A continuum solvent model places an ion in a cavity and fills the space outside with a uniform dielectric. The D-PCM method represents the response of that dielectric by charge on the cavity wall alone, computed from the electric field normal to the wall. An anion's electron cloud does not end at the wall, however, and the part that leaks out polarizes the dielectric throughout its volume. Whether D-PCM may still be used depends on the cavity radius $R$. Here the ion is O⁻, with its gas-phase Hartree–Fock density held frozen in a sphere centred on the nucleus, and only the spherically averaged ($l=0$) part of the energy is drawn.

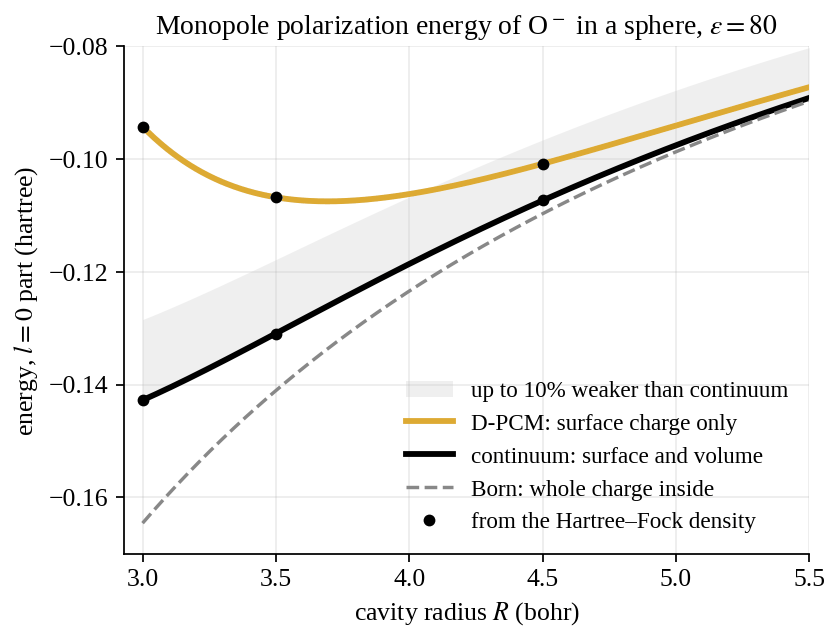

Suppose that an error of 10% in this energy is acceptable. The black curve includes both kinds of polarization charge, and the grey band marks the results that are too weak by at most that amount. Follow the yellow D-PCM curve from the left until it enters the band. The radius at that point is the smallest cavity for which D-PCM meets the tolerance. The curves are interpolated between calculations at three radii (the dots), so read the limit to about 0.1 bohr.

Now take a case on the wrong side of the limit, $R = 3.5$ bohr. The dots there lie near $-0.107$ and $-0.131$ hartree. D-PCM misses

$$\frac{0.131-0.107}{0.131}\approx 18\%,$$

or about 0.65 eV.

Could one keep D-PCM and enlarge the cavity until the yellow curve is inside the band? Compare its height at the point of entry with its height at 3.5 bohr: the two are almost equal. The larger cavity gives practically the same number as before, still far from $-0.131$ hartree. The agreement improves because the black curve has risen to meet the yellow one. The method is now adequate, but for a different cavity.

The radius should therefore be fixed first, from what is known about the ion and its solvent, and the method chosen afterwards. To the right of the limit, D-PCM is enough for this tolerance. To the left, choose a method that accounts for the escaped charge. It may still use wall charge alone: C-PCM and IEF-PCM set that charge from the potential at the wall, to which the electrons outside contribute. At 3.5 bohr this gives about $-0.1305$ hartree, within 1% of the black curve.

Nor can the minimum of the yellow curve be used to select a radius. As the cavity shrinks, two effects compete: the wall comes closer to the ion, which strengthens the stabilization, but less electron charge remains inside to induce D-PCM's wall charge. To the left of the minimum the second effect wins. With the volume charge restored, the black curve keeps falling towards small $R$ over the whole range drawn, and the minimum is gone.